# Collapse of the relativistic Thomas–Fermi atom at a point nucleus

## Premises and claims

Hartree atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are in Bohr radii, and the speed of light is $c=1/\alpha$ = 137.04. A point nucleus of charge $Z$ is fixed at the origin, and $g=Z\alpha$. The electrons are spin-1/2 fermions at zero temperature, with a spherical density $\rho(r)\ge 0$ and the kinetic energy

$$K(p)=\sqrt{c^2p^2+c^4}-c^2 . \tag{1}$$

Each electron moves independently with potential energy $-V(r)$, where $V$ is the electrostatic potential of the nucleus and the cloud. Newton's shell theorem gives

$$V(r)=\frac Zr-\frac1r\int_0^r 4\pi r'^2\rho\,dr'-\int_r^\infty 4\pi r'\rho\,dr' . \tag{2}$$

The highest occupied energy, measured without the rest energy, is a finite constant $\mu$. Then $\phi=V+\mu$ is the kinetic energy that an electron of energy $\mu$ has at radius $r$. The density is zero where $\phi\le0$, and the density formulas below refer to $\phi>0$.

The *self-consistent model* takes $V$ from (2). The *bare-field model* assumes $\phi=Z/r$, which sets $\mu=0$ and leaves out the potential of the cloud. Each of the two routes will establish three claims.

1. In the bare field, $\rho\to g^3/(3\pi^2r^3)$ for $r\ll r_c=Z\alpha^2/2$.
2. The electron number then diverges logarithmically at the nucleus, and the self-consistent model has no solution with a finite electron number.
3. For $\phi\ll2c^2$, which in the bare field means $r\gg r_c$, the density is the nonrelativistic density at the same $\phi$ multiplied by $1+3\phi/(4c^2)$, to first order in $\phi/c^2$.

Both routes use one fact of electrostatics.

> **Predict.** Suppose the cloud holds a finite number $N$ of electrons. Can it change the limit of $r\phi$ at the nucleus?

Multiply (2) by $r$ and let $r\to0$. The first integral tends to zero, because $4\pi r'^2\rho$ is integrable. The second term becomes $\int_r^\infty (r/r')\,4\pi r'^2\rho\,dr'$. Its integrand is bounded by $4\pi r'^2\rho$ and tends to zero at each $r'$, so the term vanishes by dominated convergence. Since $\mu r\to0$ as well,

$$N<\infty\quad\Longrightarrow\quad\lim_{r\to0}r\phi(r)=Z . \tag{3}$$

A finite cloud therefore leaves the Coulomb singularity at its full strength.

## Route 1: varying the energy of a local electron gas

### The energy functional

Treat each volume element as a uniform gas whose momenta fill a sphere of radius $p_F$. With two spin states per phase-space volume $(2\pi)^3$, the density and the kinetic energy per volume are

$$\rho=\frac{p_F^3}{3\pi^2},\qquad t(\rho)=\frac1{\pi^2}\int_0^{p_F}p^2K(p)\,dp . \tag{4}$$

The energy of the atom is the sum of the kinetic energy, the nuclear attraction and the repulsion of the cloud:

$$\mathcal E[\rho]=\int t(\rho)\,d^3r-Z\int\frac{\rho}{r}\,d^3r+\frac12\iint\frac{\rho(r)\rho(r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' . \tag{5}$$

> **Predict.** What is $dt/d\rho$? Try to find it without evaluating the integral in (4).

From (4), $dt/dp_F=p_F^2K(p_F)/\pi^2$ and $d\rho/dp_F=p_F^2/\pi^2$. Their ratio is $dt/d\rho=K(p_F)$, the kinetic energy of an electron added at the Fermi surface.

The variation of the two electrostatic terms in (5) is $-V$. With $\mu$ as the Lagrange multiplier for the electron number, stationarity requires $K(p_F)-V=\mu$, that is, $K(p_F)=\phi$. Add $c^2$ to both sides and square, which gives $c^2p_F^2+c^4=(\phi+c^2)^2$. Hence

$$p_F^2=2\phi+\frac{\phi^2}{c^2} . \tag{6}$$

Inserting (6) into (4) gives

$$\rho=\rho_0\,(1+u)^{3/2},\qquad \rho_0=\frac{(2\phi)^{3/2}}{3\pi^2},\qquad u=\frac{\phi}{2c^2} . \tag{7}$$

Here $\rho_0$ is the limit $c\to\infty$ at fixed $\phi$, the nonrelativistic Thomas–Fermi density.

### The two limits

> **Predict.** In the bare field, at what radius are the two terms of (6) equal? Which power of $r$ does the density follow well inside that radius?

The terms are equal at $u=1$. With $\phi=Z/r$ one has $u=Z\alpha^2/(2r)=r_c/r$, so they are equal at $r=r_c$. Taking the factor $\phi^2/c^2=g^2/r^2$ out of (6) gives

$$\rho=\frac{g^3}{3\pi^2r^3}\left(1+\frac r{r_c}\right)^{3/2}\;\longrightarrow\;\frac{(Z\alpha)^3}{3\pi^2r^3}\qquad(r\ll r_c). \tag{8}$$

This is claim 1. The power changes from $r^{-3/2}$ to $r^{-3}$ because $p_F$ changes from $\sqrt{2\phi}$ to $\phi/c$.

For small $u$, expand (7). The first derivative of $(1+u)^{3/2}$ at zero is $3/2$, and the second derivative lies between $0$ and $3/4$ for $u\ge0$. Taylor's theorem then gives

$$\frac{\rho}{\rho_0}=1+\frac{3\phi}{4c^2}+\Delta,\qquad 0\le\Delta\le\frac38u^2 . \tag{9}$$

This is claim 3, together with a bound on the remainder.

### Counting the electrons

> **Predict.** Both $\rho_0$ and $\rho$ are infinite at the nucleus. Which of them puts a finite number of electrons in a small sphere?

In the bare field $4\pi r^2\rho_0$ is proportional to $r^{1/2}$, which is integrable at zero. By (8), $4\pi r^2\rho$ is proportional to $1/r$ near zero, which is not. With $x=r/r_c$, the number of electrons between radii $a$ and $b$ is

$$N(a,b)=C\int_{a/r_c}^{b/r_c}\frac{(1+x)^{3/2}}{x}\,dx,\qquad C=\frac{4g^3}{3\pi} . \tag{10}$$

Substitute $s=\sqrt{1+x}$, so that $dx=2s\,ds$. The integrand becomes $2s^4/(s^2-1)=2s^2+2+2/(s^2-1)$, and therefore

$$N(a,b)=C\left[G\!\left(\frac b{r_c}\right)-G\!\left(\frac a{r_c}\right)\right],\qquad G(x)=\frac23s^3+2s+\ln\frac{s-1}{s+1} . \tag{11}$$

For small $x$, $s-1\simeq x/2$ and $s+1\simeq2$, so $G(x)=\ln(x/4)+8/3+O(x)$. At fixed $b$,

$$N(a,b)=\frac{4(Z\alpha)^3}{3\pi}\ln\frac{r_c}{a}+O(1)\qquad(a\to0). \tag{12}$$

> **Predict.** Equation (12) was found in the bare field. Can screening by the cloud restore a finite electron number?

Assume a self-consistent solution with finite $N$. By (3), $r\phi\to Z$. Then (6) gives $rp_F\to g$, and (4) gives $r^3\rho\to g^3/(3\pi^2)$. Inside some radius it follows that $4\pi r^2\rho>C/(2r)$, and the integral of this bound diverges. That contradicts the finite $N$, so no such solution exists for any $Z>0$. This completes claim 2.

### The energy has no lower bound

Place $n<N$ electrons uniformly in a ball of radius $R$ centred on the nucleus. Keep the other $N-n$ in a fixed spherical layer outside the ball. By the shell theorem their interaction with the ball does not depend on $R$, so it can be included with their own energy in a constant $\mathcal E_{\rm out}$.

> **Predict.** The attraction scales as $1/R$. How does the kinetic energy scale as the ball shrinks, and which term wins?

The density in the ball is $3n/(4\pi R^3)$, so $p_F=(9\pi n/4)^{1/3}/R$. Equation (1) implies $cp-c^2\le K(p)\le cp$, and the mean of $p$ over the Fermi sphere is $3p_F/4$. The kinetic energy thus lies between $\tfrac34ncp_F-nc^2$ and $\tfrac34ncp_F$, and it scales as $1/R$ for small $R$.

The mean of $1/r$ over the ball is $3/(2R)$, which gives the attraction $-3Zn/(2R)$. Assembling the ball shell by shell gives the repulsion $\int_0^R(nr^3/R^3)(3nr^2/R^3)\,dr/r=3n^2/(5R)$. Adding the terms,

$$\frac{nB(n)}R-nc^2\le\mathcal E-\mathcal E_{\rm out}\le\frac{nB(n)}R,\qquad B(n)=\frac{3c}4\left(\frac{9\pi n}4\right)^{1/3}-\frac{3Z}2+\frac{3n}5 . \tag{13}$$

The function $B$ increases with $n$ from $B(0)=-3Z/2$, so it has a single zero $n_*$. Its first two terms cancel at $n=32g^3/(9\pi)$, where $B$ is already positive, so $n_*<32g^3/(9\pi)$.

For $0<n<n_*$, (13) gives $\mathcal E\to-\infty$ as $R\to0$. This is the collapse: at fixed total electron number, the energy falls without limit as part of the cloud contracts onto the nucleus. With $K=p^2/2$ the kinetic energy of the ball would be $3np_F^2/10\propto R^{-2}$, and the same contraction would send the energy to $+\infty$.

## Route 2: counting quantised orbits

This route starts again from (1) and uses neither a local gas nor an energy functional. It quantises the radial motion at each angular momentum $L$ and adds up the time that the occupied orbits spend at each radius. A *channel* is one radial problem with given angular and spin quantum numbers. Reflecting spherical walls at a small radius $a$ and at a large radius make every radial motion periodic.

### One channel

In a central field $p^2=p_r^2+L^2/r^2$. Solving $K(p)-V=E$ for the radial momentum gives

$$p_r^2=2(E+V)+\frac{(E+V)^2}{c^2}-\frac{L^2}{r^2},\qquad E+V\ge0 . \tag{14}$$

Hamilton's equation for the radial velocity is $v_r=\partial E/\partial p_r$. At fixed $r$ and $L$ it follows that $\partial p_r/\partial E=1/v_r$.

The Bohr–Sommerfeld rule for motion between the end points $r_1$ and $r_2$ is

$$\int_{r_1}^{r_2}p_r\,dr=\pi(\nu+\delta), \tag{15}$$

where $\nu$ is the radial quantum number and $\delta$ is a phase set by the kind of end points. Treat $\nu$ as continuous, hold $\delta$ fixed, and differentiate with respect to $E$. The end points contribute nothing, since $p_r=0$ at a turning point and a wall does not move. Thus

$$\frac{d\nu}{dE}=\frac{\tau}{\pi},\qquad\tau=\int_{r_1}^{r_2}\frac{dr}{v_r} .$$

> **Predict.** An orbit with a long transit time $\tau$ spends a small fraction of it in a given interval $dr$, but its levels lie close together. Does $\tau$ survive in the density?

The fraction of time spent in $dr$ is $dr/(v_r\tau)$, and the number of levels in $dE$ is $\tau\,dE/\pi$. In their product $\tau$ cancels. The occupied orbits that reach $r$ have energies from $E_0$, at which $p_r(r)=0$, up to $\mu$. One channel therefore holds

$$w_L(r)=\int_{E_0}^{\mu}\frac{dE}{\pi v_r}=\frac1\pi\int_{E_0}^{\mu}\frac{\partial p_r}{\partial E}\,dE=\frac{p_r(r;\mu,L)}{\pi}$$

electrons per unit radius. The positions of the walls have dropped out. Define two angular momenta by $\Lambda_0^2=2r^2\phi$ and $\lambda=r\phi/c$. Then (14) at $E=\mu$ gives

$$w_L(r)=\frac{\sqrt{\Lambda_0^2+\lambda^2-L^2}}{\pi r} \tag{16}$$

for $L\le\Lambda=\sqrt{\Lambda_0^2+\lambda^2}$. Channels with larger $L$ have no occupied orbit that reaches $r$.

### Orbits that fall to the centre

> **Predict.** Put $V=Z/r$ in (14) and collect the terms in $1/r^2$. Does every orbit with $L>0$ meet a centrifugal barrier?

The terms in $1/r^2$ add up to $(g^2-L^2)/r^2$ at every energy. For $L>g$ they form a barrier. For $L<g$ they are attractive, and the orbit reaches the inner wall however small $a$ is. In the bare field $\lambda=g$ and $\Lambda_0^2=2Zr$, so the channels with $L<\lambda$ are the falling ones.

### Summing the channels

Use the semiclassical assignment $L=l+1/2$. The number of channels with orbital quantum number $l$, including spin, is $2(2l+1)=4L$. Replace the sum over $l$ by an integral over $L$ from zero, with weight $4L\,dL$. The radial density $D=4\pi r^2\rho$ is then $\int_0^\Lambda4Lw_L\,dL$.

An antiderivative of $4L\sqrt{\Lambda^2-L^2}$ is $-\tfrac43(\Lambda^2-L^2)^{3/2}$. Splitting the integral at $L=\lambda$ gives $D=D_>+D_<$, with

$$D_>=\int_\lambda^\Lambda4Lw_L\,dL=\frac{4\Lambda_0^3}{3\pi r},\qquad D_<=\int_0^\lambda4Lw_L\,dL=\frac{4(\Lambda^3-\Lambda_0^3)}{3\pi r} . \tag{17}$$

> **Predict.** Which of the two parts contains the speed of light?

$D_>$ does not contain $c$, and $D_<$ vanishes as $c\to\infty$ at fixed $\phi$. So $D_>$ is the nonrelativistic radial density, and $D_<$ is the whole relativistic excess. In the bare field this excess is carried by the falling orbits.

### The two limits

The relative size of the two parts is set by $\lambda^2/\Lambda_0^2=\phi/(2c^2)$, which equals $r_c/r$ in the bare field.

For $r\ll r_c$, drop $\Lambda_0$ in (16). A falling channel then has $w_L=\sqrt{g^2-L^2}/(\pi r)$. Its population between $a$ and a fixed outer radius grows as $\pi^{-1}\sqrt{g^2-L^2}\,\ln(1/a)$. Summing over these channels,

$$D\simeq\frac1{\pi r}\int_0^g4L\sqrt{g^2-L^2}\,dL=\frac{4g^3}{3\pi r} . \tag{18}$$

Division by $4\pi r^2$ gives $\rho\simeq(Z\alpha)^3/(3\pi^2r^3)$, which is claim 1. Integration over $r$ gives the divergent term $(4g^3/3\pi)\ln(1/a)$.

For a screened field, dropping $\Lambda_0$ in (16) lowers $w_L$, so $D\ge4\lambda^3/(3\pi r)$ wherever $\phi>0$. If a self-consistent cloud with finite $N$ extended down to $a=0$, (3) would give $\lambda\to g$. This lower bound would then have a divergent integral, contradicting the finite $N$. That is claim 2.

> **Predict.** For $\lambda\ll\Lambda_0$, all channels with $L<\lambda$ have the same $w_L$ to leading order. How many such channels are there, and what fraction do they add to the density?

Their number is $\int_0^\lambda4L\,dL=2\lambda^2$, and each contributes $\Lambda_0/(\pi r)$. Hence

$$\frac{D_<}{D_>}\simeq\frac{2\lambda^2\Lambda_0/(\pi r)}{4\Lambda_0^3/(3\pi r)}=\frac{3\lambda^2}{2\Lambda_0^2}=\frac{3\phi}{4c^2} , \tag{19}$$

which is claim 3. For any ratio of $\lambda$ to $\Lambda_0$, the sum of the two parts in (17) is $4\Lambda^3/(3\pi r)$. Dividing by $4\pi r^2$ reproduces (7).

## Tungsten in the bare-field model

For tungsten, $Z$ = 74, so $g$ = 0.540, $r_c$ = 104 fm and $C$ = 0.0668. The table compares the ratio $\rho/\rho_0=(1+r_c/r)^{3/2}$ with its inner form $(r_c/r)^{3/2}$ and its outer form $1+3r_c/(2r)$.

| $r/r_c$ | $r$ (fm) | $\rho/\rho_0$ | inner form | outer form |
|---|---|---|---|---|
| 0.01 | 1.04 | 1015 | 1000 | 151.0 |
| 0.1 | 10.4 | 36.48 | 31.62 | 16.00 |
| 1 | 104 | 2.828 | 1.000 | 2.500 |
| 10 | 1040 | 1.154 | 0.03162 | 1.150 |
| 100 | 1.04 × 10⁴ | 1.015 | 0.001000 | 1.015 |

At the Coulomb length $r=1/Z$ one has $\phi=Z^2$ and $u=g^2/2$. The first-order correction there is $3(Z\alpha)^2/4$, so it grows as $Z^2$ across the periodic table, while $C$ grows as $Z^3$. For tungsten the first-order factor at this radius is 1.219, and the full factor from (7) is 1.226.

Take an assumed inner cutoff $a$ = 7 fm as a model of the nuclear size. Equation (11) gives 0.285 electrons between $a$ and $r_c$. Integrating $D_>$ over the same interval gives $\tfrac23C[1-(a/r_c)^{3/2}]$ = 0.0438, so the falling orbits hold the remaining 0.242.

> **Predict.** How many electrons are added when the cutoff is made ten times smaller?

By (11), the first such step adds 0.160 electrons. By (12), the amount added in each further step tends to $C\ln10$ = 0.154. Because this limit is not zero, the sum of the steps diverges.

The plot below shows $rD=4\pi r^3\rho$, the number of electrons per unit interval of $\ln r$, together with its two parts from (17), for $Z$ = 74 in the bare field. The nonrelativistic part $rD_>=C(r/r_c)^{3/2}$ dominates well outside $r_c$ = 104 fm but vanishes towards the nucleus. Well inside $r_c$ the falling orbits take over and the total levels off at $C$ = 0.0668, so every further decade of radius holds nearly the same number of electrons.

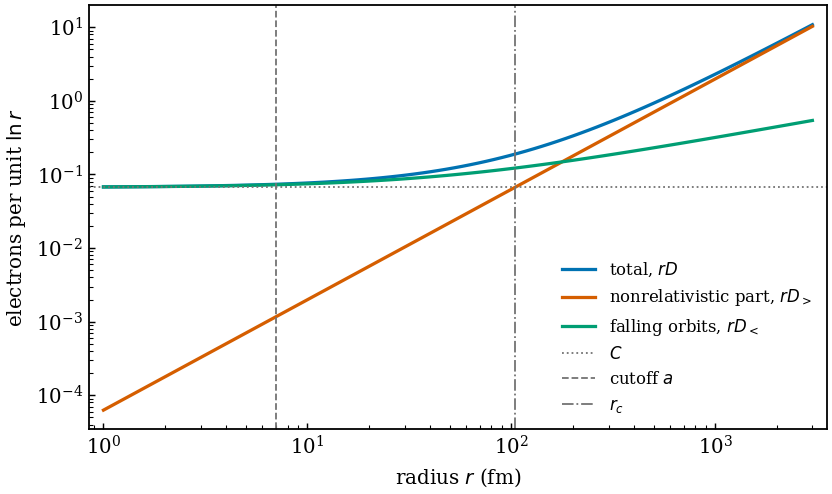

## What each route assumes

**Both routes** assume a fixed point nucleus, a spherical cloud, zero temperature and a common finite $\mu$. The interaction is the electrostatic mean field (2), without exchange, correlation, magnetic or radiative terms. The dispersion is the positive branch (1) at every depth of the potential, and spin enters as a factor of two. Equations (8) and (10)–(12) and the table use the bare field. Equations (7), (9) and (17) hold for any positive $\phi(r)$, and (19) gives the leading term for $0<\phi\ll2c^2$.

**Route 1** assumes that the kinetic energy per volume is that of a uniform gas at the local density, with no dependence on density gradients. It admits every nonnegative density, including a fraction of an electron in an arbitrarily small ball. Since it assigns an energy to each such density, it also yields the unbounded energy in (13).

For tungsten the collapsing balls have $n<n_*$ = 0.178, which is less than one electron. A ball with one whole electron has $B(1)$ = 86.8 in atomic units. This is positive, so by (13) the energy of that ball tends to $+\infty$ as it shrinks.

**Route 2** assumes the Bohr–Sommerfeld rule, classical time fractions as probabilities, and reflecting walls, of which the inner one is finally shrunk to zero. It treats both $\nu$ and $L$ as continuous, with $L$ starting at zero. Since it resolves the density by angular momentum, it also identifies the channels $L<g$ as the source of the divergence.

> **Predict.** One route fills momentum spheres and the other fills orbits. Why do they give the same density at every radius?

At radius $r$ the transverse momentum has magnitude $L/r$, so a ring in the transverse momentum plane has area $2\pi L\,dL/r^2$. The occupied radial momenta span a length $2p_r$. The phase-space rule of Route 1 assigns to this region of a shell $dr$ the electron number

$$\frac{2}{(2\pi)^3}\,4\pi r^2dr\;\frac{2\pi L\,dL}{r^2}\;2p_r=4L\,dL\;\frac{p_r}{\pi}\,dr ,$$

which is the count of Route 2. The two sets of premises thus give the same weight to each region of phase space.

> **Predict.** Does the logarithm survive in Route 2 if $L$ is kept discrete?

The coefficient in (18) becomes the sum $\pi^{-1}\sum_{L<g}4L\sqrt{g^2-L^2}$. For the values $L=l+1/2$, tungsten has $1/2<g<3/2$. The channels with $L=1/2$ still fall, and the coefficient is $(2/\pi)\sqrt{g^2-1/4}$ = 0.130.

A different set of values follows from the radial Dirac equations, in which $\kappa=\pm1,\pm2,\dots$ labels $2|\kappa|$ channels each. In the potential $Z/r$, the leading terms at small $r$ for the large and small components $P$ and $Q$ are

$$r\frac{dP}{dr}=-\kappa P+gQ,\qquad r\frac{dQ}{dr}=-gP+\kappa Q .$$

Solutions proportional to $r^\gamma$ require $\gamma^2=\kappa^2-g^2$. The semiclassical waves $\exp(\pm i\int p_r\,dr)$ of Route 2 behave at small $r$ as $r^\gamma$ with $\gamma^2=L^2-g^2$. Matching the exponents gives $L=|\kappa|=1,2,\dots$, again with $4L$ channels for each value.

For tungsten $g<1$, so none of these channels falls and the coefficient of the logarithm is zero. The divergence requires channels with $L<Z\alpha$, and the continuous angular momentum of the Thomas–Fermi model supplies them at every $Z>0$.